# Solution key: minimum stopper doping below stacked silicon sheets

## Question

Below a stack of silicon sheets, the substrate forms a parasitic bottom channel between the recessed n-type source and drain. A p-type punch-through stopper of uniform acceptor density $N$ fills the gap of length $L$ between them. Find the doping above which neutral stopper material survives between the two junctions at drain bias $V_d$, and evaluate it.

**Premises and conventions**

- The path lies deep enough below the gate for the gate field to be set to zero, so the potential depends on the lateral coordinate $x$ alone. The source edge is at $x=0$, the drain edge at $x=L$.
- Both junctions are abrupt. Source and drain are equally doped, and so heavily that each depletion layer is taken to lie wholly in the stopper.
- All acceptors are ionised, and depleted material holds no mobile charge.
- Neutral stopper material is connected to a substrate contact at source potential and carries no ohmic drop.
- The electrostatic potential $\phi$ is zero in neutral stopper material. The built-in potential $V_{bi}>0$ is the same at both junctions and is held fixed as $N$ varies. The bias satisfies $V_d\ge 0$.
- $q>0$ is the elementary charge and $\varepsilon=\varepsilon_r\varepsilon_0$ the permittivity of the stopper.

**Data.** $L=$ 40 nm, $V_d=$ 0.7 V, temperature 300 K. The static dielectric constant of silicon is $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute). The built-in potential is an assumed parameter, $V_{bi}=$ 1.0 V, so the dopings below are results of the model.

## Wrong attempt

**This attempt is wrong and its answer must not be used.**

**Line 1.** A one-sided junction with total potential drop $V$ has the depletion width
$$W=\sqrt{\frac{2\varepsilon V}{qN}} .$$

**Line 2.** The drain bias is applied across the stopper, so each junction has the drop $V_{bi}+V_d$:
$$W_S=W_D=\sqrt{\frac{2\varepsilon (V_{bi}+V_d)}{qN}} .$$

**Line 3.** Neutral material survives if $W_S+W_D<L$, hence
$$2\sqrt{\frac{2\varepsilon (V_{bi}+V_d)}{qN}}<L .$$

**Line 4.** Squaring and solving for the doping gives
$$N>N_{\text{wrong}}=\frac{8\varepsilon (V_{bi}+V_d)}{qL^2} .$$

With the data, this wrong threshold is 5.50 × 10¹⁸ $\mathrm{cm^{-3}}$.

## The symptom

Add the potential steps along the path from source to drain. According to line 2, the potential falls by $V_{bi}+V_d$ from the source into the neutral stopper, then rises by $V_{bi}+V_d$ into the drain. The net change is
$$-(V_{bi}+V_d)+(V_{bi}+V_d)=0 .$$

Source and drain are equally doped, so the potential difference between them must equal the applied bias $V_d$. The attempt has lost the whole bias of 0.7 V.

The steps that satisfy the boundary conditions are a fall of $V_{bi}$ at the source and a rise of $V_{bi}+V_d$ at the drain:
$$-V_{bi}+(V_{bi}+V_d)=V_d .$$

## The faulty line

Line 2 is faulty. Line 1 is correct for either junction, provided that $V$ is the drop across that junction. The neutral stopper is at source potential, so the source junction has zero applied bias and the drain junction has reverse bias $V_d$. Line 2 gives the drain bias to both.

Lines 3 and 4 follow correctly from line 2 and carry its error into the answer. At $V_d=0$ the two drops coincide, so a test at zero drain bias cannot reveal the slip.

## Mended derivation

### Step 1: the two depletion widths (3 marks)

The charge density in depleted stopper material is $-qN$, so Poisson's equation reads
$$\frac{d^2\phi}{dx^2}=\frac{qN}{\varepsilon} .$$

Where a layer meets neutral material, both $\phi$ and $d\phi/dx$ vanish. Integrating twice from that edge gives
$$\phi(x)=\frac{qN}{2\varepsilon}(W_S-x)^2,\qquad 0\le x\le W_S,$$
at the source, and
$$\phi(x)=\frac{qN}{2\varepsilon}(x-L+W_D)^2,\qquad L-W_D\le x\le L,$$
at the drain.

The boundary values are $\phi(0)=V_{bi}$ and $\phi(L)=V_{bi}+V_d$. They fix the widths:
$$W_S=\sqrt{\frac{2\varepsilon V_{bi}}{qN}},\qquad
W_D=\sqrt{\frac{2\varepsilon (V_{bi}+V_d)}{qN}} .$$

### Step 2: the condition for neutral material (3 marks)

The neutral strip has length $L-W_S-W_D$. It exists if this length is positive:
$$\sqrt{\frac{2\varepsilon}{qN}}\left[\sqrt{V_{bi}}+\sqrt{V_{bi}+V_d}\right]<L .$$

Both sides are positive, so squaring preserves the inequality. Solving for $N$ gives
$$\boxed{N>N_{\min}=\frac{2\varepsilon}{qL^2}\left[\sqrt{V_{bi}}+\sqrt{V_{bi}+V_d}\right]^2}$$

At equality the depletion layers touch and the neutral strip has zero length. The inequality is therefore strict.

### Step 3: the number (2 marks)

For evaluation, expand the square:
$$\left[\sqrt{V_{bi}}+\sqrt{V_{bi}+V_d}\right]^2
=2V_{bi}+V_d+2\sqrt{V_{bi}(V_{bi}+V_d)} .$$

This equals 5.31 V, and the threshold is

$N_{\min}=$ 4.29 × 10¹⁸ $\mathrm{cm^{-3}}$.

At this doping $W_S=$ 17.4 nm and $W_D=$ 22.6 nm. Their sum is the separation of 40 nm.

### Step 4: check from the fully depleted side (2 marks)

The threshold can also be found without adding widths. Suppose that the whole gap is depleted. Poisson's equation with the same boundary values then gives
$$\phi(x)=V_{bi}+V_d\frac{x}{L}-\frac{qN}{2\varepsilon}x(L-x) .$$

Define the voltage
$$u=\frac{qNL^2}{2\varepsilon} .$$

For $u>V_d$, setting $d\phi/dx=0$ puts the minimum inside the gap, at
$$x_m=\frac L2\left(1-\frac{V_d}{u}\right),\qquad
\phi_{\min}=V_{bi}-\frac{(u-V_d)^2}{4u} .$$

Neutral material first appears when this minimum reaches $\phi=0$. Taking the positive root of $(u-V_d)^2=4uV_{bi}$ gives
$$u-V_d=2\sqrt{uV_{bi}} .$$

This is a quadratic equation in $\sqrt u$, whose positive solution is
$$\sqrt u=\sqrt{V_{bi}}+\sqrt{V_{bi}+V_d} .$$

Inserting the definition of $u$ returns $N_{\min}$. For the same boundary values, one continuous potential across the gap thus gives the threshold of step 2.

The derivative
$$\frac{d\phi_{\min}}{du}=-\frac14\left(1-\frac{V_d^2}{u^2}\right)$$
is negative for $u>V_d$. Lowering the doping below $N_{\min}$ within this range therefore raises $\phi_{\min}$ above zero. The electron barrier seen from the source, $q(V_{bi}-\phi_{\min})$, falls below $qV_{bi}$: the parasitic bottom channel begins to open.

## Size of the error

Dividing the wrong threshold by the correct one gives
$$\frac{N_{\text{wrong}}}{N_{\min}}
=\frac{4}{\left[1+\sqrt{V_{bi}/(V_{bi}+V_d)}\right]^2} .$$

For the stated data this ratio is 1.28. The slip demands 28.1 percent more doping than the criterion requires, an excess of 1.21 × 10¹⁸ $\mathrm{cm^{-3}}$.

The ratio grows with drain bias, because the square root in its denominator falls. It starts at 1 for $V_d=0$ and tends to 4 for $V_d/V_{bi}\to\infty$. With $L$ and $V_{bi}$ unchanged, the thresholds are:

| $V_d$ (V) | Correct $N_{\min}$ ($\mathrm{cm^{-3}}$) | Wrong threshold ($\mathrm{cm^{-3}}$) | Ratio |
|---:|---:|---:|---:|
| 0 | 3.23 × 10¹⁸ | 3.23 × 10¹⁸ | 1 |
| 0.35 | 3.78 × 10¹⁸ | 4.36 × 10¹⁸ | 1.16 |
| 0.70 | 4.29 × 10¹⁸ | 5.50 × 10¹⁸ | 1.28 |
| 1.40 | 5.25 × 10¹⁸ | 7.76 × 10¹⁸ | 1.48 |

The error can also be read as a length. At $N=N_{\text{wrong}}$ the drain layer occupies $L/2$, but the source layer is shorter. The strip that the wrong attempt declares to have just vanished still has the length
$$L-W_S-W_D=\frac L2\left[1-\sqrt{\frac{V_{bi}}{V_{bi}+V_d}}\right],$$
which is 4.66 nm here.

Conversely, at the correct threshold doping the slip would demand a separation of $2W_D=$ 45.3 nm, although the layers already fit into 40 nm.

The correct total width $W_S+W_D$ falls to the separation $L$ at $N_{\min}$, while the wrong attempt's $2W_D$ reaches it only at the higher doping $N_{\text{wrong}}$. Both widths are plotted against the stopper doping $N$, with $V_{bi}=$ 1.0 V, $V_d=$ 0.7 V and $L=$ 40 nm held fixed. At $N_{\text{wrong}}$ the correct curve lies below $L$ by the length of the surviving neutral strip.

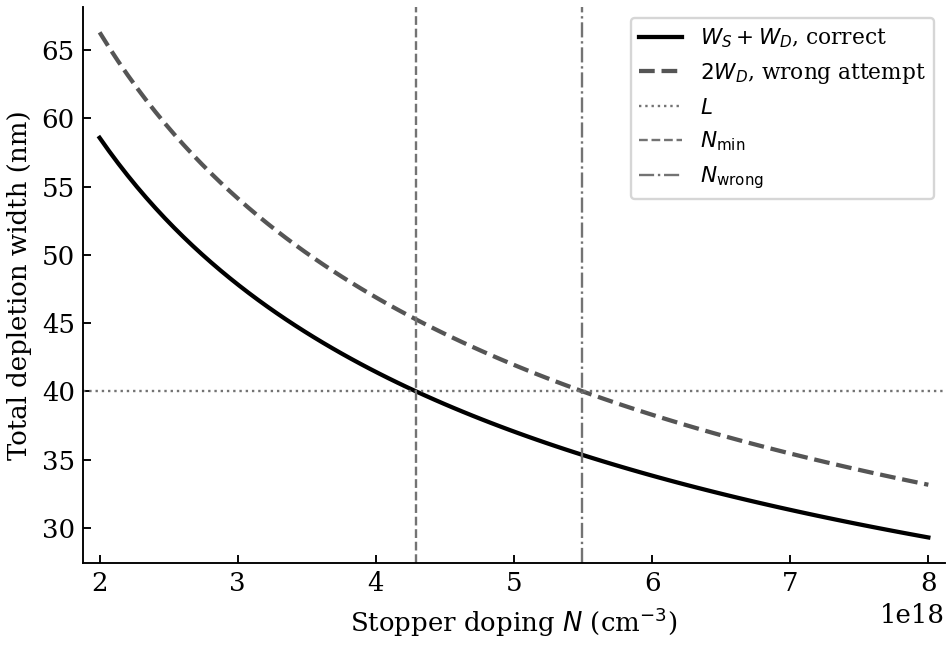

Finally, the error can be read as a voltage. With $N=N_{\text{wrong}}$, the layers touch at the drain bias $V_d^*$ given by
$$\sqrt{V_{bi}}+\sqrt{V_{bi}+V_d^*}=2\sqrt{V_{bi}+V_d} .$$

Isolating the root that contains $V_d^*$ and squaring gives
$$V_d^*=4(V_{bi}+V_d)-4\sqrt{V_{bi}(V_{bi}+V_d)} .$$

This is 1.58 V, whereas the doping was meant to be the threshold for 0.7 V.

**Answer to be credited:** $N>$ 4.29 × 10¹⁸ $\mathrm{cm^{-3}}$, with the built-in potential alone across the source junction and the built-in potential plus the drain bias across the drain junction.